**Diffusion-limited climb of a circular fault loop**

An extrinsic fault loop is a disc of extra atoms inserted between crystal planes and bounded by a dislocation line. It grows when self-interstitials join its edge and shrinks when atoms leave the edge as interstitials. The climb rate follows from the steady diffusion field around the edge and an atom balance for the disc.

**Premises and conventions**

1. The loop is a flat circle of radius r in an unbounded crystal, with no other loop or surface nearby. Its edge is represented by a tube of core radius r_c, with r_c ≪ r.

2. The inserted disc contains n_F atoms per unit area, so the loop holds N = πr²n_F atoms. Each atom that joins or leaves it is one self-interstitial. Vacancies take no part.

3. Interstitials diffuse with a constant, isotropic diffusivity D_I. They are neither created nor destroyed between the tube and infinity. The faulted disc inside the edge neither exchanges interstitials with the crystal nor obstructs their diffusion.

4. Exchange at the edge is fast enough to hold the concentration on the tube at C_F, the value in equilibrium with the fault. Far away the concentration is C_∞.

5. The loop changes slowly enough for the concentration C to be the steady field of the instantaneous radius. With lengths measured in units of r and times in units of r/|dr/dt|, the time derivative in the diffusion equation carries the factor

P = r|dr/dt|/D_I

relative to the Laplacian term. The premise is P ≪ 1, with the steady field already established at the start.

6. The free energy of the loop is its fault area times a constant fault energy γ per unit area. The line energy of the bounding dislocation is left out.

The total emission rate Q is positive when interstitials leave the loop. A negative dr/dt therefore denotes shrinkage.

**Step 1. The concentration in equilibrium with the fault**

By premises 2 and 6 the loop free energy is

F_loop = πr²γ = Nγ/n_F.

Adding one atom to the loop thus costs γ/n_F relative to an atom in the perfect crystal. For dilute interstitials, whose equilibrium concentration in the perfect crystal is C*, the chemical potential on the same reference is k_BT ln(C/C*). Equating the two gives

k_BT ln(C_F/C*) = γ/n_F,

C_F = C* exp[γ/(n_F k_BT)].

Since γ and n_F are constant, C_F does not depend on r at a given temperature. For γ > 0 it exceeds C*.

**Step 2. Reduction to a geometrical problem**

The steady concentration obeys ∇²C = 0 outside the tube. Write

C = C_∞ + (C_F − C_∞)H,

where H is harmonic outside the tube, equals 1 on it and vanishes at infinity. At a large distance ℓ from the loop, H approaches A/ℓ, where A is a length fixed by the shape of the tube. The outward flux through a distant sphere is

Q = −D_I (4πℓ²) d[(C_F − C_∞)A/ℓ]/dℓ = 4πD_I A(C_F − C_∞).

No interstitials are created or destroyed in between, so this is also the emission rate of the loop. It remains to find A.

**Step 3. The potential of a ring**

Consider the integral of inverse distance around the circle of radius r,

G = ∮ dl/d,

where d is the distance from the field point to the line element dl. Away from the circle, 1/d is harmonic in the field point, and so is G.

Place the circle in the plane z = 0, centred on the z axis. Let the field point have cylindrical radius R_p and height z, and let φ be the azimuth of the line element relative to it. Then

d² = R_p² + r² + z² − 2R_p r cos φ.

Let ρ and s be the smallest and largest distances from the field point to the circle:

ρ² = (R_p − r)² + z²,

s² = (R_p + r)² + z².

Their squares differ by s² − ρ² = 4R_p r. With φ = 2χ and cos φ = 1 − 2 sin²χ,

d² = ρ² + 4R_p r sin²χ = ρ² cos²χ + s² sin²χ.

The two halves of the circle contribute equally, so

G = 2∫₀^π r dφ/d = (4r/s) J(k), with k = ρ/s,

J(k) = ∫₀^{π/2} dχ/√(sin²χ + k² cos²χ).

The substitution u = tan χ turns this into

J(k) = ∫₀^∞ du/√[(1 + u²)(k² + u²)].

**Step 4. The logarithm close to the ring**

Near the ring k is small. Under u = k/w the integrand together with its differential keeps its form, and the interval from √k to infinity is mapped onto the interval from 0 to √k. The two intervals therefore contribute equally:

J(k) = 2∫₀^{√k} du/√[(1 + u²)(k² + u²)].

On this interval 0 ≤ u² ≤ k, so the factor 1/√(1 + u²) lies between 1/√(1 + k) and 1. The remaining integral is elementary:

∫₀^{√k} du/√(k² + u²) = arsinh(1/√k).

Consequently

2 arsinh(1/√k)/√(1 + k) ≤ J(k) ≤ 2 arsinh(1/√k).

Writing the inverse hyperbolic sine as a logarithm gives

2 arsinh(1/√k) = ln(4/k) + 2 ln{[1 + √(1 + k)]/2}.

The last term lies between 0 and k/2, and 1 − 1/√(1 + k) is at most k/2. The bounds therefore establish

J(k) = ln(4/k) + O[k ln(1/k)].

On the tube ρ = r_c. Put ε = r_c/r. The farthest point of the circle is at s = 2r[1 + O(ε)], whatever the position around the tube's cross-section. Hence 4r/s = 2[1 + O(ε)] and 4/k = (8r/r_c)[1 + O(ε)], which gives

G on the tube = 2 ln(8r/r_c) + O[ε ln(1/ε)].

To leading order in ε, G is constant over the tube.

**Step 5. From the ring potential to the emission rate**

Let G₋ and G₊ be the smallest and largest values of G on the tube. The functions G₋H, G and G₊H are harmonic outside the tube and vanish at infinity. On the tube they satisfy G₋ ≤ G ≤ G₊. The maximum principle extends this ordering to the whole exterior:

G₋H ≤ G ≤ G₊H.

At large ℓ every line element is at distance ℓ to leading order, so G approaches 2πr/ℓ, while H approaches A/ℓ. Comparing coefficients gives

2πr/G₊ ≤ A ≤ 2πr/G₋.

Both bounds have the same leading form, by Step 4. Therefore

A = πr/ln(8r/r_c)

to leading order in r_c/r, and the emission rate is

Q = 4π²D_I r(C_F − C_∞)/ln(8r/r_c).

**Step 6. The climb rate**

Every emitted interstitial removes one atom from the disc, so dN/dt = −Q. Differentiating N = πr²n_F gives

2πr n_F dr/dt = −Q.

Inserting Q cancels the factor r outside the logarithm:

dr/dt = 2πD_I(C_∞ − C_F)/[n_F ln(8r/r_c)].

The loop grows for C_∞ > C_F and shrinks for C_∞ < C_F. The cancellation has a direct origin: the emission rate is proportional to r/ln(8r/r_c), and the number of atoms per unit change of radius is proportional to r.

**Step 7. Radius as a function of time**

For shrinkage at constant temperature and constant C_∞, define the positive speed

V = 2πD_I(C_F − C_∞)/n_F.

The rate equation separates into

ln(8r/r_c) dr = −V dt.

Since the derivative of r[ln(8r/r_c) − 1] is ln(8r/r_c), integration from radius r₀ at time zero to radius r₁ at time t₁ gives

V t₁ = r₀[ln(8r₀/r_c) − 1] − r₁[ln(8r₁/r_c) − 1],

provided that r₁ ≫ r_c. The ratio of the final to the initial shrinkage speed is

ln(8r₀/r_c)/ln(8r₁/r_c) = 1 + ln(r₀/r₁)/ln(8r₁/r_c).

When ln(r₀/r₁) is small compared with ln(8r₁/r_c), this ratio is close to 1 and the radius falls nearly linearly in time. The logarithm supplies the departure from a straight line.

**Numerical illustration: a bulk loop in a nitrogen anneal**

Consider a model crystal annealed in nitrogen at 1100 °C, containing a bulk fault loop of initial radius r₀ = 1 µm. The concentration far from the loop is assumed to be the perfect-crystal equilibrium value, C_∞ = C*. The model parameters are all assumed:

- interstitial diffusivity D_I = 10⁻⁵ cm²/s
- equilibrium interstitial concentration C* = 5 × 10¹² cm⁻³
- atoms per unit fault area n_F = 1.6 × 10¹⁵ cm⁻²
- fault energy γ = 0.07 J/m²
- core radius r_c = 0.5 nm

With the zero of the Celsius scale at 273.15 K, the absolute temperature is 1373.15 K. Step 1 gives

C_F/C* = exp[γ/(n_F k_BT)] = 1.260,

C_F − C_∞ = 1.30 × 10¹² cm⁻³.

The initial logarithm is ln(8r₀/r_c) = 9.68, and the speed defined in Step 7 is V = 0.510 nm/s. The initial climb rate is therefore

dr/dt = −V/ln(8r₀/r_c) = −0.0526 nm/s.

The negative sign means that the loop shrinks. The slowness parameter at the start is P = 5.3 × 10⁻⁸, which satisfies premise 5.

For shrinkage to r₁ = 0.5 µm, the integrated law gives

t₁ = 9200 s.

Keeping the initial speed throughout would give (r₀ − r₁)/|dr/dt| = 9500 s. The integrated time is shorter because the logarithm decreases as the loop shrinks. Over this interval the shrinkage speed rises by a factor of 1.08. These times and rates belong to the model with the assumed parameters.

The loop radius falls nearly linearly at first, then drops progressively below the straight line for constant initial speed. Both are plotted against time for r₀ = 1 µm at 1100 °C, with C_∞ = C* and the other model parameters held at the values above. The horizontal line marks r₁ = 0.5 µm, which the integrated law reaches first.

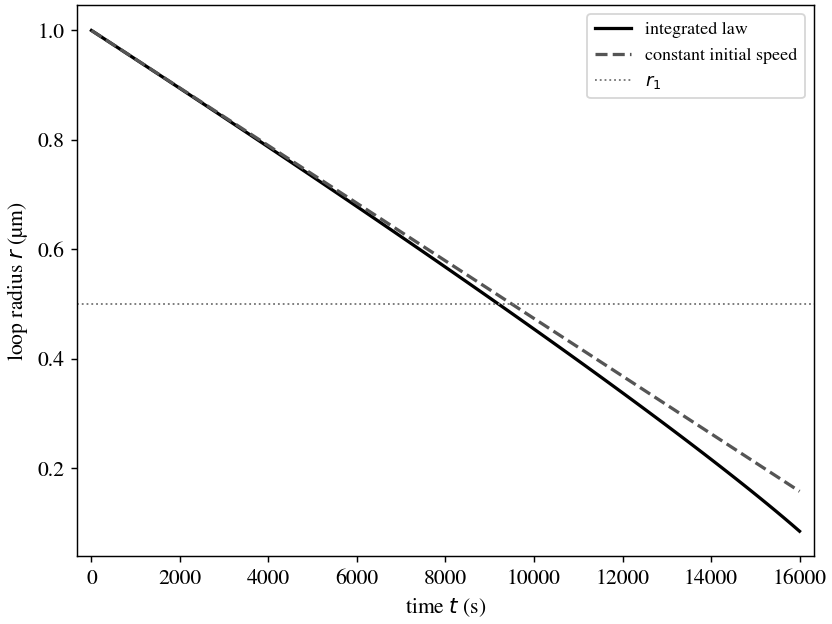

